\section*{Premises and conventions}

I derive the dimensionless Coulomb repulsion $\mu$ of a Cooper pair on the Fermi surface of a screened electron gas, and then the combination $\mu^*$ through which it enters the transition temperature $T_c$. I use SI units. The electron has charge $-e$ and mass $m$, the Bohr radius is $a_B=4\pi\varepsilon_0\hbar^2/(me^2)$, and the system has volume $\Omega$. Single-particle energies $\xi$ are measured from the Fermi energy $E_F$. The density of states $N(\xi)$ is taken per unit volume and for one spin direction. A repulsive interaction counts as positive. My premises are the following.

\begin{itemize}
\item[(P1)] The electrons form an unpolarised three-dimensional gas with dispersion $\hbar^2k^2/(2m)$ on a rigid, uniform, positive background. I evaluate their screening at zero temperature.
\item[(P2)] Screening is static, linear and local (Thomas--Fermi). The density at a point is that of a free Fermi gas whose Fermi energy is shifted by the electrostatic potential energy there, taken to first order. I apply this rule at every wave number that connects two points of the Fermi surface.
\item[(P3)] Pairs are spin singlets with zero total momentum and an isotropic gap. They obey the BCS mean-field gap equation with unrenormalised energies $\xi$. The Coulomb part of the pair kernel is the screened interaction of (P2), without vertex corrections.
\item[(P4)] In the gap equation I keep a band $|\xi|<E_B$ with the constant density of states $N(0)$. Between two states of this band the Coulomb kernel has the value it takes between the Fermi-surface states of the same directions. In the final result I choose $E_B=E_F$.
\item[(P5)] Phonons add a constant attraction $-\lambda/N(0)$, with $\lambda>0$, when both states lie within $E_c=\hbar\omega_c$ of the Fermi level, and nothing otherwise. The cutoffs satisfy $E_c<E_B$.
\end{itemize}

\section*{The electron gas}

Each spin direction has $\Omega/(2\pi)^3$ states per unit volume of wave-vector space. Filling a sphere of radius $k_F$ with both spins gives the density and the Fermi energy,
\begin{equation}
n=\frac{2}{(2\pi)^3}\,\frac{4\pi k_F^3}{3}=\frac{k_F^3}{3\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.
\label{eq:n}
\end{equation}
I define $r_s$ by requiring that a sphere of radius $r_sa_B$ hold one electron on average, $(4\pi/3)(r_sa_B)^3n=1$. Inserting \eqref{eq:n} and solving for $k_F$, I get
\begin{equation}
k_Fa_B=\left(\frac{9\pi}{4}\right)^{1/3}\frac{1}{r_s}.
\label{eq:kF}
\end{equation}
A shell of thickness $dk$ holds $4\pi k^2dk/(2\pi)^3$ states per volume and spin, and it spans the energy $d\xi=\hbar^2k\,dk/m$. The ratio at $k=k_F$ is
\begin{equation}
N(0)=\frac{mk_F}{2\pi^2\hbar^2}=\frac{3n}{4E_F}.
\label{eq:N0}
\end{equation}
Since $n$ is proportional to $E_F^{3/2}$, the density responds to a shift of the Fermi energy according to
\begin{equation}
\frac{dn}{dE_F}=\frac{3n}{2E_F}=2N(0).
\label{eq:dn}
\end{equation}
The factor 2 expresses that both spin directions take part in this response.

\section*{The screened interaction}

I place an extra charge $-e$ at the origin and call $U(r)$ the potential energy of an electron in the total field of this charge and of the density change $\delta n$ that it induces. In equilibrium the sum of the local Fermi energy and $U$ is the same everywhere, so the local Fermi energy is $E_F-U(r)$. Premise (P2) and equation \eqref{eq:dn} then give
\begin{equation}
\delta n(r)=-2N(0)\,U(r).
\label{eq:response}
\end{equation}
The background cancels the unperturbed electron charge. What remains is the charge density $-e[\delta^3(\mathbf r)+\delta n]$, and the electrostatic potential is $-U/e$. Poisson's equation therefore reads
\begin{equation}
-\nabla^2U=\frac{e^2}{\varepsilon_0}\left[\delta^3(\mathbf r)+\delta n(r)\right].
\end{equation}
I substitute \eqref{eq:response} and move the induced term to the left:
\begin{equation}
\left(-\nabla^2+k_{TF}^2\right)U=\frac{e^2}{\varepsilon_0}\,\delta^3(\mathbf r),\qquad k_{TF}^2=\frac{2e^2N(0)}{\varepsilon_0}.
\label{eq:kTF}
\end{equation}
With the Fourier convention $V(q)=\int d^3r\,\exp(-i\mathbf q\cdot\mathbf r)\,U(r)$, the operator $-\nabla^2$ becomes $q^2$ and the delta function becomes 1. The solution that vanishes at infinity is
\begin{equation}
V(q)=\frac{e^2}{\varepsilon_0\,(q^2+k_{TF}^2)},\qquad U(r)=\frac{e^2\exp(-k_{TF}r)}{4\pi\varepsilon_0r}.
\label{eq:V}
\end{equation}
By \eqref{eq:kTF}, $e^2N(0)/\varepsilon_0$ equals $k_{TF}^2/2$. Multiplying $V$ by the density of states of one spin thus gives
\begin{equation}
N(0)V(q)=\frac12\,\frac{k_{TF}^2}{q^2+k_{TF}^2}.
\label{eq:NV}
\end{equation}
At $q=0$ this is $1/2$ whatever the density: the charge $e$ has cancelled between the strength of the interaction and the strength of the screening.

The largest wave number that connects two points of the Fermi sphere is its diameter $2k_F$, so I measure $k_{TF}$ in that unit and define $a=k_{TF}/(2k_F)$. The definition of the Bohr radius gives $e^2/\varepsilon_0=4\pi\hbar^2/(ma_B)$. Together with \eqref{eq:N0} this turns \eqref{eq:kTF} into $k_{TF}^2=4k_F/(\pi a_B)$, and with \eqref{eq:kF} I find
\begin{equation}
a^2=\frac{k_{TF}^2}{4k_F^2}=\frac{1}{\pi k_Fa_B}=\left(\frac{4}{9\pi^4}\right)^{1/3}r_s=0.166\,r_s.
\label{eq:a}
\end{equation}

\section*{The average that the gap equation requires}

The interaction scatters the pair $(\mathbf k\uparrow,-\mathbf k\downarrow)$ into $(\mathbf k'\uparrow,-\mathbf k'\downarrow)$. For plane waves normalised in $\Omega$ the matrix element is
\begin{equation}
\frac{1}{\Omega^2}\int d^3r_1\,d^3r_2\,\exp[i(\mathbf k-\mathbf k')\cdot(\mathbf r_1-\mathbf r_2)]\,U(|\mathbf r_1-\mathbf r_2|)=\frac{V(|\mathbf k-\mathbf k'|)}{\Omega},
\end{equation}
because the integral over the centre of mass supplies one factor $\Omega$ and the integral over the relative coordinate is the Fourier transform. No exchange term accompanies it, since the two spins are opposite and $U$ does not act on spin.

I write $W_{\mathbf k\mathbf k'}$ for the sum of $V$ and the phonon attraction of (P5). At the transition the gap $\Delta_{\mathbf k}$ tends to zero, and the BCS gap equation of (P3) takes its linearised form
\begin{equation}
\Delta_{\mathbf k}=-\frac1\Omega\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,\frac{\tanh(\xi'/2k_BT)}{2\xi'}\,\Delta_{\mathbf k'},
\label{eq:gap}
\end{equation}
where $\xi'$ is the energy of the state $\mathbf k'$. Each pair state is labelled once by the wave vector of its spin-up member, so there is no further sum over spin. The sum therefore becomes an integral with the density of states of one spin,
\begin{equation}
\frac1\Omega\sum_{\mathbf k'}\;\longrightarrow\;\int d\xi'\,N(\xi')\int\frac{do'}{4\pi},
\end{equation}
with $do'$ the element of solid angle around the unit vector $\hat{\mathbf k}'$.

For an isotropic gap, the Coulomb kernel is the one factor in \eqref{eq:gap} that depends on $\hat{\mathbf k}'$. By (P4) I evaluate it with both wave vectors on the Fermi sphere. It then depends on the angle between them, and rotating $\hat{\mathbf k}$ leaves the integral over $\hat{\mathbf k}'$ unchanged. This has two consequences. An isotropic gap on the right of \eqref{eq:gap} returns an isotropic gap on the left, so that (P3) is consistent. Also, a second average over $\hat{\mathbf k}$ changes nothing, so that the integral equals the double Fermi-surface average
\begin{equation}
\langle V\rangle=\int\frac{do}{4\pi}\int\frac{do'}{4\pi}\,V\big(k_F|\hat{\mathbf k}-\hat{\mathbf k}'|\big).
\label{eq:avg}
\end{equation}
The Coulomb interaction thus enters the gap equation through the single number
\begin{equation}
\mu=N(0)\langle V\rangle.
\end{equation}

\section*{Carrying out the average}

I choose the polar axis along $\hat{\mathbf k}$ and call the scattering angle $\theta$. Both wave vectors have length $k_F$, so the law of cosines gives
\begin{equation}
q^2=2k_F^2(1-\cos\theta)=4k_F^2\sin^2(\theta/2).
\end{equation}
The integrand does not depend on the azimuth, whose integral contributes $2\pi$. With \eqref{eq:NV} in \eqref{eq:avg} I have
\begin{equation}
\mu=\frac12\int_0^\pi d\theta\,\sin\theta\;\frac12\,\frac{k_{TF}^2}{4k_F^2\sin^2(\theta/2)+k_{TF}^2}.
\end{equation}
The first factor $1/2$ normalises the angular average, and the second is the spin factor of \eqref{eq:NV}. I now substitute $u=\sin^2(\theta/2)=q^2/(4k_F^2)$. Its differential is $du=\frac12\sin\theta\,d\theta$, and it runs from 0 in forward scattering to 1 in backscattering. The average over the sphere is therefore an average over $u$ with uniform weight. Dividing numerator and denominator by $4k_F^2$, I obtain
\begin{equation}
\mu=\frac12\int_0^1\frac{a^2}{a^2+u}\,du=\frac{a^2}{2}\Big[\ln(a^2+u)\Big]_{u=0}^{u=1},
\label{eq:muint}
\end{equation}
and hence
\begin{equation}
\boxed{\;\mu=\frac{a^2}{2}\ln\left(1+\frac{1}{a^2}\right)\;}
\label{eq:mu}
\end{equation}
By \eqref{eq:a}, this makes $\mu$ a function of $r_s$ alone. Screening is what keeps it finite: if I delete $k_{TF}^2$ from the denominator of \eqref{eq:V}, the integrand of \eqref{eq:muint} becomes $a^2/u$, and the integral diverges logarithmically in the forward direction.

\section*{Bounds and limits}

I read the bounds from the integral form \eqref{eq:muint}. The function $a^2/(a^2+u)$ is smaller than 1 for every $u>0$, which puts $\mu$ below $1/2$. The same function is strictly convex in $u$, so by Jensen's inequality its average exceeds its value at the mean, $u=1/2$. Together these give
\begin{equation}
\frac{a^2}{1+2a^2}<\mu<\frac12 .
\label{eq:bounds}
\end{equation}
Differentiating under the integral sign, I find
\begin{equation}
\frac{d\mu}{d(a^2)}=\frac12\int_0^1\frac{u\,du}{(a^2+u)^2}>0,
\end{equation}
so $\mu$ rises monotonically with $r_s$.

For the high-density limit I split the logarithm in \eqref{eq:mu}:
\begin{equation}
\mu=\frac{a^2}{2}\ln\frac{1}{a^2}+\frac{a^2}{2}\ln(1+a^2).
\end{equation}
Both terms vanish as $a^2\to0$, the first more slowly, so $\mu$ tends to zero in proportion to $r_s\ln(1/r_s)$. For $a^2>1$ I can instead use the power series of the logarithm in $1/a^2$:
\begin{equation}
\mu=\frac12-\frac{1}{4a^2}+\frac{1}{6a^4}-\dots
\end{equation}
Within the model, $1/2$ is thus the least upper bound. It is approached when $k_{TF}$ far exceeds $2k_F$, for then the kernel \eqref{eq:NV} is close to its $q=0$ value over the whole Fermi sphere.

To see which premise fixes the value $1/2$, I repeat the calculation with a general local response $\delta n=-\chi U$, where $\chi$ is a positive constant. Then $k_{TF}^2$ is replaced by $e^2\chi/\varepsilon_0$, and the same integral gives
\begin{equation}
\mu_\chi=\frac{N(0)}{\chi}\,b\ln\left(1+\frac1b\right)<\frac{N(0)}{\chi},\qquad b=\frac{e^2\chi}{4\varepsilon_0k_F^2}.
\end{equation}
The bound is the ratio of the density of states that enters the pair sum to the response that does the screening. It equals $1/2$ because (P1) and (P2) set $\chi=2N(0)$, and I keep that value from here on.

\section*{From $\mu$ to $\mu^*$}

With (P4), (P5) and the definition of $\mu$, the gap equation \eqref{eq:gap} becomes an equation in the energy variable,
\begin{equation}
\Delta(\xi)=\int_{-E_B}^{E_B}d\xi'\,\big[\lambda\,\Theta(E_c-|\xi|)\,\Theta(E_c-|\xi'|)-\mu\big]\,\frac{\tanh(\xi'/2k_BT)}{2\xi'}\,\Delta(\xi'),
\label{eq:gap1d}
\end{equation}
where $\Theta$ is the unit step function. The right side depends on $\xi$ through one step function. Every solution therefore takes a constant value $\Delta_1$ for $|\xi|<E_c$ and another constant value $\Delta_2$ for $E_c<|\xi|<E_B$. The thermal factor is even in $\xi'$, so the negative energies cancel the 2 in its denominator, and I am left with two positive integrals,
\begin{equation}
I_1=\int_0^{E_c}\frac{\tanh(\xi/2k_BT)}{\xi}\,d\xi,\qquad I_2=\int_{E_c}^{E_B}\frac{\tanh(\xi/2k_BT)}{\xi}\,d\xi .
\end{equation}
Evaluating \eqref{eq:gap1d} once in the inner region and once in the outer region, I get
\begin{equation}
\begin{aligned}
\Delta_1&=(\lambda-\mu)I_1\Delta_1-\mu I_2\Delta_2,\\
\Delta_2&=-\mu I_1\Delta_1-\mu I_2\Delta_2 .
\end{aligned}
\label{eq:two}
\end{equation}
Since $1+\mu I_2$ is positive, I can solve the second line for the outer gap:
\begin{equation}
\Delta_2=-\frac{\mu I_1}{1+\mu I_2}\,\Delta_1 .
\label{eq:D2}
\end{equation}
A nonzero solution must therefore have $\Delta_1\neq0$, and the two gaps have opposite signs. Because of this sign change, the term $-\mu I_2\Delta_2$ in the first line of \eqref{eq:two} has the sign of $\Delta_1$ and offsets part of the repulsion. I insert \eqref{eq:D2} there, divide by $\Delta_1$, and use
\begin{equation}
\mu-\frac{\mu^2I_2}{1+\mu I_2}=\frac{\mu}{1+\mu I_2}.
\end{equation}
The condition for the transition becomes
\begin{equation}
1=\left[\lambda-\frac{\mu}{1+\mu I_2}\right]I_1 .
\label{eq:cond}
\end{equation}
As $T$ falls to zero the hyperbolic tangent rises to 1, and $I_2$ rises to $L=\ln(E_B/E_c)$. The Coulomb term in the bracket then falls to $\mu/(1+\mu L)$, which I call $\mu^*$. With $E_B=E_F$ it is
\begin{equation}
\boxed{\;\mu^*=\frac{\mu}{1+\mu\ln(E_F/\hbar\omega_c)}\;}
\label{eq:mustar}
\end{equation}

This number decides whether \eqref{eq:cond} has a solution. If $\lambda\le\mu^*$, the bracket is negative at every positive temperature, because $I_2<L$, and there is none. If $\lambda>\mu^*$, the right side of \eqref{eq:cond} grows without bound as $T\to0$, because $I_1$ diverges, and it tends to zero as $T\to\infty$. By continuity it passes through 1. Wherever the bracket is positive, both factors decrease with rising temperature, so there is a single root, which is $T_c$. In particular, a transition occurs for $\mu^*<\lambda<\mu$, although the angular average of the total kernel is then repulsive throughout the band.

\section*{The transition temperature}

To solve \eqref{eq:cond} I need the temperature dependence of both integrals. I put $y=\xi/(2k_BT)$, write $y_c$ and $y_B$ for its values at the two cutoffs, and define the remainder
\begin{equation}
R(Y)=\int_Y^\infty\frac{1-\tanh y}{y}\,dy .
\end{equation}
An integration by parts gives
\begin{equation}
\int_0^Y\frac{\tanh y}{y}\,dy=\tanh Y\,\ln Y-\int_0^Y\frac{\ln y}{\cosh^2y}\,dy .
\end{equation}
For $Y\to\infty$ the last integral is the known definite integral $-\ln[4\exp(\gamma)/\pi]$, with $\gamma$ Euler's constant. The left side minus $\ln Y$ thus tends to $\ln[4\exp(\gamma)/\pi]$. Its derivative with respect to $Y$ is $(\tanh Y-1)/Y$, which is also the derivative of $R$, and $R$ vanishes at infinity. This fixes $I_1$. For $I_2$ I write $\tanh y=1-(1-\tanh y)$ and integrate term by term. The results are
\begin{equation}
I_1=\ln\frac{2\exp(\gamma)E_c}{\pi k_BT}+R(y_c),\qquad I_2=L-R(y_c)+R(y_B).
\end{equation}
In the integral for $R(Y)$ I use $0<1-\tanh y<2\exp(-2y)$ and $1/y\le1/Y$, which gives $0<R(Y)<\exp(-2Y)/Y$. Since $R$ is decreasing, each of $I_1$ and $I_2$ differs from its logarithm by less than
\begin{equation}
\eta=\frac{2k_BT}{E_c}\exp\left(-\frac{E_c}{k_BT}\right).
\label{eq:eta}
\end{equation}
I now add the weak-coupling premise $k_BT_c\ll E_c$ and drop these remainders. Condition \eqref{eq:cond} becomes $(\lambda-\mu^*)I_1=1$ with $I_1$ a pure logarithm, and exponentiating gives
\begin{equation}
k_BT_c=\frac{2\exp(\gamma)}{\pi}\,\hbar\omega_c\exp\left(-\frac{1}{\lambda-\mu^*}\right),\qquad\lambda>\mu^* .
\label{eq:Tc}
\end{equation}
The numerical prefactor is $2\exp(\gamma)/\pi=1.13$. In the same limit \eqref{eq:D2} gives the ratio of the two gaps at the transition,
\begin{equation}
\frac{\Delta_2}{\Delta_1}=-\frac{\mu^*}{\lambda-\mu^*}.
\label{eq:ratio}
\end{equation}

Further consequences follow from writing the definition of $\mu^*$ as $1/\mu^*=1/\mu+L$. Since $L$ is positive, $\mu^*$ is smaller than $\mu$. Since $1/\mu>2$ by \eqref{eq:bounds}, there is a bound that contains the cutoff ratio and no other parameter,
\begin{equation}
\mu^*<\frac{1}{2+L}.
\label{eq:starbound}
\end{equation}
Differentiating the same relation, I get the sensitivity of $\mu^*$ to the Fermi-surface average and to the band cutoff chosen in (P4):
\begin{equation}
\frac{\partial\mu^*}{\partial\mu}=\left(\frac{\mu^*}{\mu}\right)^2,\qquad\frac{\partial\mu^*}{\partial\ln E_B}=-(\mu^*)^2 .
\label{eq:sens}
\end{equation}
Expanding $\mu^*$ in powers of the repulsion gives the geometric series $\mu-\mu^2L+\mu^3L^2-\dots$, which converges for $\mu L<1$. The elimination in \eqref{eq:D2} did not use this series, so \eqref{eq:mustar} also holds for $\mu L\ge1$.

The range of validity is set by the premises that each step used. The average \eqref{eq:mu} and the bounds \eqref{eq:bounds} rest on (P1) and (P2). The form \eqref{eq:mustar} and the threshold $\lambda>\mu^*$ need (P3) to (P5) as well, with $E_B=E_F$. The closed expression \eqref{eq:Tc} needs, in addition, $k_BT_c\ll\hbar\omega_c$.

\section*{Numerical illustration: an electron gas at the density of aluminium}

I represent aluminium by the gas of (P1) with the given $r_s=2.07$ and the free-electron mass. Equations \eqref{eq:n} to \eqref{eq:N0}, \eqref{eq:kTF} and \eqref{eq:a} give the following values.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Unit\\
\hline
$n$ & 182 & nm$^{-3}$\\
$k_F$ & 17.5 & nm$^{-1}$\\
$E_F$ & 11.7 & eV\\
$N(0)$ & 11.6 & eV$^{-1}$\,nm$^{-3}$\\
$k_{TF}$ & 20.5 & nm$^{-1}$\\
$a^2$ & 0.343 & none
\end{tabular}
\end{center}

Across the Fermi sphere the kernel $N(0)V$ falls from $1/2$ in forward scattering to 0.128 in backscattering. Its average \eqref{eq:mu} is
\begin{equation}
\mu=0.234,
\end{equation}
which lies between the lower bound 0.204 and the upper bound $1/2$ of \eqref{eq:bounds}.

For the phonon cutoff I assume $\hbar\omega_c=k_BT_D$, with the Debye temperature of aluminium $T_D=428$~K (compiled value listed by Wikipedia). Then $\hbar\omega_c=36.9$~meV, the ratio $E_F/\hbar\omega_c$ is 317, and $L=5.76$. The product $\mu L=1.35$ exceeds 1, so the geometric series diverges here and I use the closed form \eqref{eq:mustar}:
\begin{equation}
\mu^*=0.100.
\end{equation}
This is less than half of $\mu$, and it lies below the bound \eqref{eq:starbound}, which is 0.129. By \eqref{eq:sens}, a small change in $\mu$ reaches $\mu^*$ multiplied by 0.181. Doubling the band cutoff to $E_B=2E_F$ would lower $\mu^*$ to 0.093.

How large are $\mu$ and $\mu^*$ at other densities? I plot both against $r_s$, with $E_B=E_F$ and the phonon cutoff fixed at $\hbar\omega_c=36.9$~meV, together with the lower bound $a^2/(1+2a^2)$ on $\mu$ and the upper bound $1/(2+L)$ on $\mu^*$. Both rise with $r_s$, but $\mu^*$ stays under $1/(2+L)$, a value that $\mu$ far exceeds at the density of aluminium and at all lower densities shown.

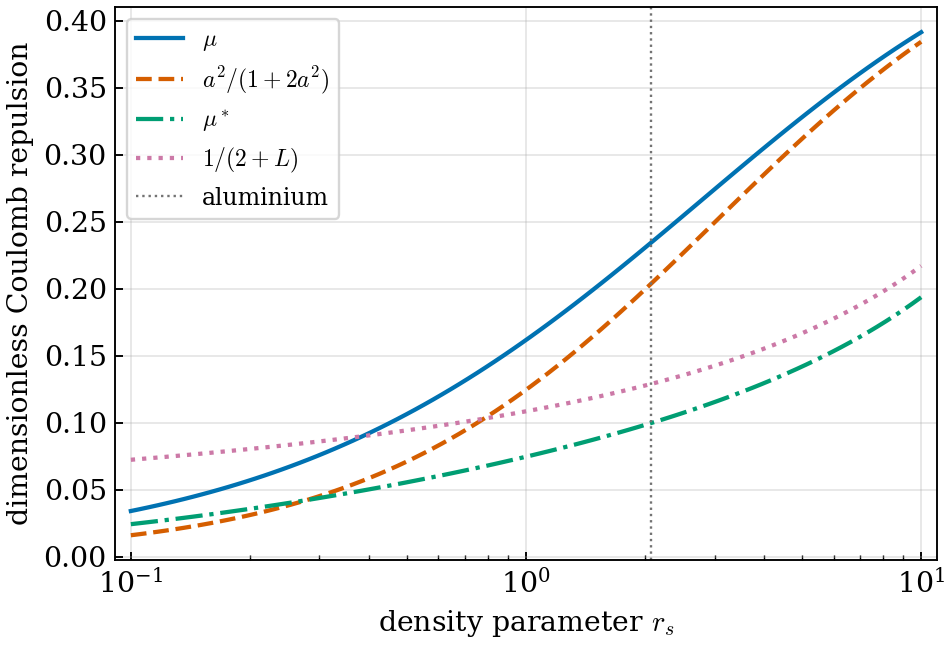

To turn this into a temperature I take an assumed coupling $\lambda=0.3$, so the temperatures that follow belong to the model and not to the metal. Equation \eqref{eq:Tc} gives $T_c=3.3$~K. At this temperature $\hbar\omega_c/(k_BT_c)=130$, and the bound \eqref{eq:eta} on the dropped remainders has $\ln\eta=-134$, so the weak-coupling premise is met. The gap ratio \eqref{eq:ratio} is $\Delta_2/\Delta_1=-0.50$. With the Coulomb term removed, the same formula gives 17~K. With the repulsion kept but the outer region removed, so that $L=0$ and $\mu$ stands in place of $\mu^*$, it gives 0.12~mK. In this model the reduction of $\mu$ to $\mu^*$ by the states between $\hbar\omega_c$ and $E_F$ therefore raises $T_c$ by more than four orders of magnitude.